\section*{Capacitive snapback: energy and peak current at threshold}

A threshold switch sits in parallel with a capacitor $C$. When the voltage reaches the threshold value $V_{\mathrm{th}}$, the switch turns on and the capacitor discharges through it. The voltage then falls from $V_{\mathrm{th}}$ towards a lower value $V_{\mathrm{h}}$; this fall is the snapback. The task is to find the largest current through the switch and the total energy that the switch receives. At each prompt marked \textbf{Predict}, write down your answer before you read on.

\section*{1. Premises and sign conventions}

\begin{itemize}
\item[(a)] The capacitance $C$ is constant, and the capacitor is connected directly across the switch. The loop contains no further resistance and no inductance, so capacitor and switch share one voltage $V(t)$.
\item[(b)] At $t=0$ the capacitor carries the voltage $V_{\mathrm{th}}$ and is isolated from its source. For $t>0$ all current through the switch comes from the capacitor.
\item[(c)] Immediately after $t=0$ the switch is on, and it stays on the straight branch
\begin{equation}
V = V_{\mathrm{h}} + R_{\mathrm{on}} I , \qquad I\ge 0 ,
\label{branch}
\end{equation}
down to zero current. The constants satisfy $R_{\mathrm{on}}>0$ and $V_{\mathrm{th}}>V_{\mathrm{h}}>0$.
\end{itemize}

The current $I$ is positive when it leaves the positive plate of the capacitor and enters the positive terminal of the switch. With this choice, $VI$ is the power received by the switch. The voltage $V_{\mathrm{h}}$ is the intercept of the branch at zero current. Two abbreviations shorten the algebra:
\begin{equation}
\Delta = V_{\mathrm{th}}-V_{\mathrm{h}} , \qquad \tau = R_{\mathrm{on}}C .
\label{abbrev}
\end{equation}

\section*{2. The current just after switching}

\textbf{Predict.} The switch changes its state at $t=0$. Which quantity jumps at that instant, the voltage or the current?

\textbf{Answer.} The charge on the positive plate is $CV$. Charge leaves this plate at the rate $I$, so
\begin{equation}
C\,\frac{dV}{dt} = -I .
\label{charge}
\end{equation}
A jump of $V$ would move a finite charge in zero time and would need an infinite current. The branch (\ref{branch}) assigns a finite current to every finite voltage. The voltage is therefore continuous, and $V(0^+)=V_{\mathrm{th}}$. The current has to adapt to the new state of the switch. Solving (\ref{branch}) for $I$ at this voltage gives
\begin{equation}
I(0^+) = \frac{V_{\mathrm{th}}-V_{\mathrm{h}}}{R_{\mathrm{on}}} = \frac{\Delta}{R_{\mathrm{on}}} .
\label{start}
\end{equation}

The intercept $V_{\mathrm{h}}$ is subtracted because only the part of the voltage above it drives current through $R_{\mathrm{on}}$. To show that (\ref{start}) is the peak, we need the current at later times.

\section*{3. The discharge in time}

\textbf{Predict.} Combine the branch with the charge balance. To which voltage does the capacitor relax, zero or $V_{\mathrm{h}}$?

\textbf{Answer.} Insert $I=(V-V_{\mathrm{h}})/R_{\mathrm{on}}$ into (\ref{charge}) and divide by $C$:
\begin{equation}
\frac{dV}{dt} = -\frac{V-V_{\mathrm{h}}}{\tau} .
\label{ode}
\end{equation}
The right-hand side vanishes at $V=V_{\mathrm{h}}$, which is the resting point. Let $u=V-V_{\mathrm{h}}$. Since $V_{\mathrm{h}}$ is constant, $du/dt=-u/\tau$. The product rule then gives
\begin{equation}
\frac{d}{dt}\left(u\,e^{t/\tau}\right)
= \left(\frac{du}{dt}+\frac{u}{\tau}\right)e^{t/\tau} = 0 .
\end{equation}
Thus $u\,e^{t/\tau}$ keeps its initial value $\Delta$, and
\begin{equation}
V(t) = V_{\mathrm{h}}+\Delta\,e^{-t/\tau}, \qquad
I(t) = \frac{\Delta}{R_{\mathrm{on}}}\,e^{-t/\tau} .
\label{solution}
\end{equation}

The exponential decreases for all $t>0$, so the current is largest at the start:
\begin{equation}
I_{\mathrm{peak}} = \frac{V_{\mathrm{th}}-V_{\mathrm{h}}}{R_{\mathrm{on}}} .
\label{peak}
\end{equation}
This is the first result.

\section*{4. The energy received by the switch}

\textbf{Predict.} The power is $VI$, and $R_{\mathrm{on}}$ appears in both the current and the time constant. If $R_{\mathrm{on}}$ is doubled at fixed $C$, $V_{\mathrm{th}}$ and $V_{\mathrm{h}}$, does the total energy double, halve or stay the same?

\textbf{Answer.} Start with the energy received up to time $t$ and replace the current by means of (\ref{charge}):
\begin{equation}
E(t)=\int_0^t V I\,dt'
= -C\int_0^t V\,\frac{dV}{dt'}\,dt'
= -\frac{C}{2}\int_0^t \frac{d(V^2)}{dt'}\,dt' .
\end{equation}
The last step uses $V\,dV/dt'=[d(V^2)/dt']/2$. The integrand is now a total derivative, so the end values suffice:
\begin{equation}
E(t) = \frac{C}{2}\left[V_{\mathrm{th}}^2-V(t)^2\right] .
\label{energyt}
\end{equation}
As $t\to\infty$, (\ref{solution}) gives $V(t)\to V_{\mathrm{h}}$. The total energy is therefore
\begin{equation}
E = \frac{C}{2}\left(V_{\mathrm{th}}^2-V_{\mathrm{h}}^2\right) .
\label{energy}
\end{equation}
This is the second result. The resistance has dropped out, so the total energy stays the same when $R_{\mathrm{on}}$ is doubled.

The same result can be read as a balance. The capacitor stores $CV_{\mathrm{th}}^2/2$ at the start and $CV_{\mathrm{h}}^2/2$ at the end. The loop contains no other element that could take up energy, so the switch receives the difference.

\section*{5. A second route, and where the energy goes}

\textbf{Predict.} By (\ref{branch}), the power splits into $V_{\mathrm{h}}I$ and $R_{\mathrm{on}}I^2$. Which of the two integrals could still contain $R_{\mathrm{on}}$?

\textbf{Answer.} Neither does. The first integral needs the charge that passes through the switch:
\begin{equation}
Q=\int_0^\infty I\,dt
= \frac{\Delta}{R_{\mathrm{on}}}\,\tau = C\Delta .
\label{Q}
\end{equation}
The contribution of the constant voltage is then
\begin{equation}
E_1 = V_{\mathrm{h}}Q = C V_{\mathrm{h}}\Delta .
\label{E1}
\end{equation}
In the second integral the squared exponential decays with the time constant $\tau/2$:
\begin{equation}
E_2 = R_{\mathrm{on}}\int_0^\infty I^2\,dt
= R_{\mathrm{on}}\,\frac{\Delta^2}{R_{\mathrm{on}}^2}\,\frac{\tau}{2}
= \frac{C\Delta^2}{2} .
\label{E2}
\end{equation}
A larger resistance lowers the initial power in $R_{\mathrm{on}}$ as $1/R_{\mathrm{on}}$ and lengthens the pulse in proportion to $R_{\mathrm{on}}$. The two factors cancel. The sum is
\begin{equation}
E_1+E_2 = C\Delta\left(V_{\mathrm{h}}+\frac{\Delta}{2}\right)
= \frac{C}{2}\left(V_{\mathrm{th}}-V_{\mathrm{h}}\right)\left(V_{\mathrm{th}}+V_{\mathrm{h}}\right) ,
\end{equation}
because $V_{\mathrm{h}}+\Delta/2=(V_{\mathrm{th}}+V_{\mathrm{h}})/2$. This agrees with (\ref{energy}).

\section*{6. What the resistance does control}

\textbf{Predict.} The total energy does not depend on $R_{\mathrm{on}}$. Does the time needed to deliver a fixed fraction $f$ of it, with $0<f<1$, depend on $R_{\mathrm{on}}$?

\textbf{Answer.} Let $V_f$ be the voltage at which $E(t)=fE$. Equations (\ref{energyt}) and (\ref{energy}) give $V_{\mathrm{th}}^2-V_f^2=f(V_{\mathrm{th}}^2-V_{\mathrm{h}}^2)$, and hence
\begin{equation}
V_f = \sqrt{V_{\mathrm{h}}^2+(1-f)\left(V_{\mathrm{th}}^2-V_{\mathrm{h}}^2\right)} .
\label{Vf}
\end{equation}
The positive root applies because $V(t)$ stays above $V_{\mathrm{h}}>0$. Setting $V(t_f)=V_f$ in (\ref{solution}) and taking the logarithm yields
\begin{equation}
t_f = R_{\mathrm{on}}C\,\ln\frac{V_{\mathrm{th}}-V_{\mathrm{h}}}{V_f-V_{\mathrm{h}}} .
\label{tf}
\end{equation}
The logarithm does not contain $R_{\mathrm{on}}$, so $t_f$ is proportional to $R_{\mathrm{on}}$. Doubling the resistance halves the peak current and doubles the delivery time, while the total energy is unchanged.

\section*{7. Changing a premise: the switch turns off early}

Premise (c) keeps the switch on down to zero current. Replace it by the premise that the switch leaves the branch when the current has fallen to a value $I_{\mathrm{q}}$, with $0<I_{\mathrm{q}}<I_{\mathrm{peak}}$.

\textbf{Predict.} At fixed $I_{\mathrm{q}}$, is the energy received on the branch still independent of $R_{\mathrm{on}}$?

\textbf{Answer.} The discharge follows (\ref{solution}) until $I=I_{\mathrm{q}}$. By (\ref{branch}), the voltage at that moment is $V_{\mathrm{q}}=V_{\mathrm{h}}+R_{\mathrm{on}}I_{\mathrm{q}}$. Inserting it into (\ref{energyt}) gives
\begin{equation}
E_{\mathrm{q}} = \frac{C}{2}\left[V_{\mathrm{th}}^2-\left(V_{\mathrm{h}}+R_{\mathrm{on}}I_{\mathrm{q}}\right)^2\right] .
\label{Eq}
\end{equation}
Its derivative with respect to the resistance is
\begin{equation}
\frac{\partial E_{\mathrm{q}}}{\partial R_{\mathrm{on}}}
= -C I_{\mathrm{q}}\left(V_{\mathrm{h}}+R_{\mathrm{on}}I_{\mathrm{q}}\right) < 0 .
\label{dEq}
\end{equation}
The energy now falls with increasing $R_{\mathrm{on}}$, because the switch turns off at a higher voltage and leaves more energy on the capacitor. In the limit $I_{\mathrm{q}}\to0$, (\ref{Eq}) returns to (\ref{energy}). The independence from $R_{\mathrm{on}}$ thus rests on a final voltage that does not itself contain $R_{\mathrm{on}}$. The peak current (\ref{peak}) is unaffected, since it occurs before the switch turns off.

\section*{8. Changing a premise: the on state forms gradually}

Restore the branch down to zero current, but let the conductance grow in time. For $t>0$ take
\begin{equation}
I = g(t)\left(V-V_{\mathrm{h}}\right), \qquad
g(t)=\frac{1-e^{-t/s}}{R_{\mathrm{on}}} ,
\label{gradual}
\end{equation}
with a formation time $s>0$. The conductance starts at zero and approaches $1/R_{\mathrm{on}}$.

\textbf{Predict.} Which of the two results survives, the energy or the peak current?

\textbf{Answer.} The charge balance (\ref{charge}) now reads $du/dt=-g(t)\,u/C$. Dividing by $u$ and integrating from the initial value $\Delta$ gives
\begin{equation}
u(t) = \Delta\exp\left[-\frac{1}{C}\int_0^t g\,dt'\right]
= \Delta\exp\left[-\frac{t-s\left(1-e^{-t/s}\right)}{\tau}\right] .
\label{ug}
\end{equation}
The exponent tends to $-\infty$ at late times, so $V$ again ends at $V_{\mathrm{h}}$. The derivation of (\ref{energyt}) used the charge balance and not the shape of $I(t)$. The total energy is therefore again (\ref{energy}).

The current is $g\,u$. For every $t>0$ we have $g<1/R_{\mathrm{on}}$ and $u<\Delta$, so the current stays below $\Delta/R_{\mathrm{on}}$. The case $s=\tau$ can be worked out in closed form. With $x=t/\tau$,
\begin{equation}
\frac{I R_{\mathrm{on}}}{\Delta}
= \left(1-e^{-x}\right)\exp\left(1-x-e^{-x}\right) .
\label{shape}
\end{equation}

\textbf{Predict.} Where is the maximum? Differentiate the logarithm of the right-hand side and write $y=e^{-x}$.

\textbf{Answer.} The derivative of the logarithm is $y/(1-y)-(1-y)$. It vanishes when $y=(1-y)^2$, that is, when $y^2-3y+1=0$. The root between 0 and 1 is
\begin{equation}
y = \frac{3-\sqrt5}{2} .
\label{y}
\end{equation}
The derivative is positive for $y$ near 1, at early times, and negative for $y$ near 0, at late times. The root therefore marks the maximum. Since $e^{-x}=y$, the value of (\ref{shape}) there is
\begin{equation}
\frac{I_{\max}R_{\mathrm{on}}}{\Delta} = y\,(1-y)\,e^{1-y} = 0.438 .
\label{ratio}
\end{equation}
The energy result survives this change, whereas the peak current is reduced. Equation (\ref{peak}) thus requires the immediate turn-on stated in premise (c).

\section*{9. Numerical illustration: a model GeTe bridge cell}

Return to the original premises (a) to (c). The model cell has a local capacitance $C=5$~fF and an on-state resistance $R_{\mathrm{on}}=2$~k$\Omega$. Its threshold voltage $V_{\mathrm{th}}=1.4$~V and branch intercept $V_{\mathrm{h}}=0.4$~V are assumed parameters, so the values below belong to the model.

\textbf{Predict.} Before you read the values, calculate the peak current from (\ref{peak}) and the energy from (\ref{energy}). The product of a capacitance in fF and the square of a voltage in V is an energy in fJ.

\textbf{Answer.} The peak current is
\begin{equation}
I_{\mathrm{peak}} = \frac{(1.4-0.4)~\mathrm{V}}{2~\mathrm{k}\Omega}
= 0.500~\mathrm{mA} ,
\end{equation}
and the total energy received by the switch is
\begin{equation}
E = \frac{C}{2}\left(V_{\mathrm{th}}^2-V_{\mathrm{h}}^2\right)
= 4.50~\mathrm{fJ} .
\end{equation}

By (\ref{E1}) and (\ref{E2}), the constant voltage $V_{\mathrm{h}}$ accounts for 2~fJ and the resistance for 2.50~fJ. The capacitor held 4.90~fJ at threshold and keeps 0.400~fJ at the end, which closes the balance.

The time constant is $\tau=10$~ps. For the fraction $f=0.99$ of the energy, (\ref{tf}) gives a delivery time of 38.2~ps. With $R_{\mathrm{on}}$ doubled and the other parameters fixed, the peak current becomes 0.250~mA and this delivery time becomes 76.4~ps, while the total energy remains 4.50~fJ.

The energy $E(t)$ received by the switch, from (\ref{energyt}), is plotted against time for $R_{\mathrm{on}}=2$~k$\Omega$ and for the doubled value, with $C=5$~fF, $V_{\mathrm{th}}=1.4$~V and $V_{\mathrm{h}}=0.4$~V held fixed. The curve for the larger resistance rises more slowly, but both approach the same total energy, marked by the horizontal line.

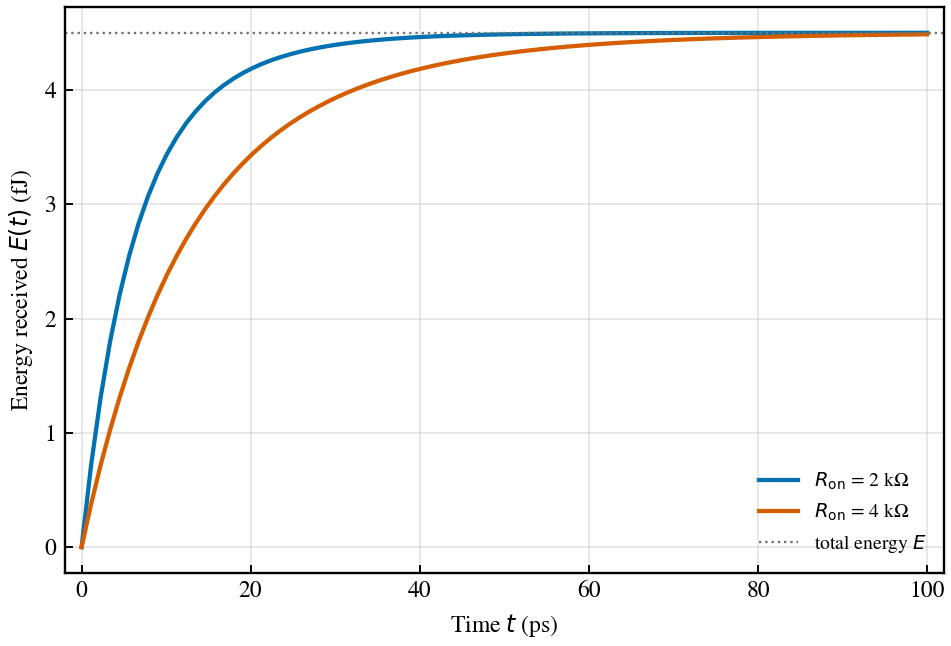

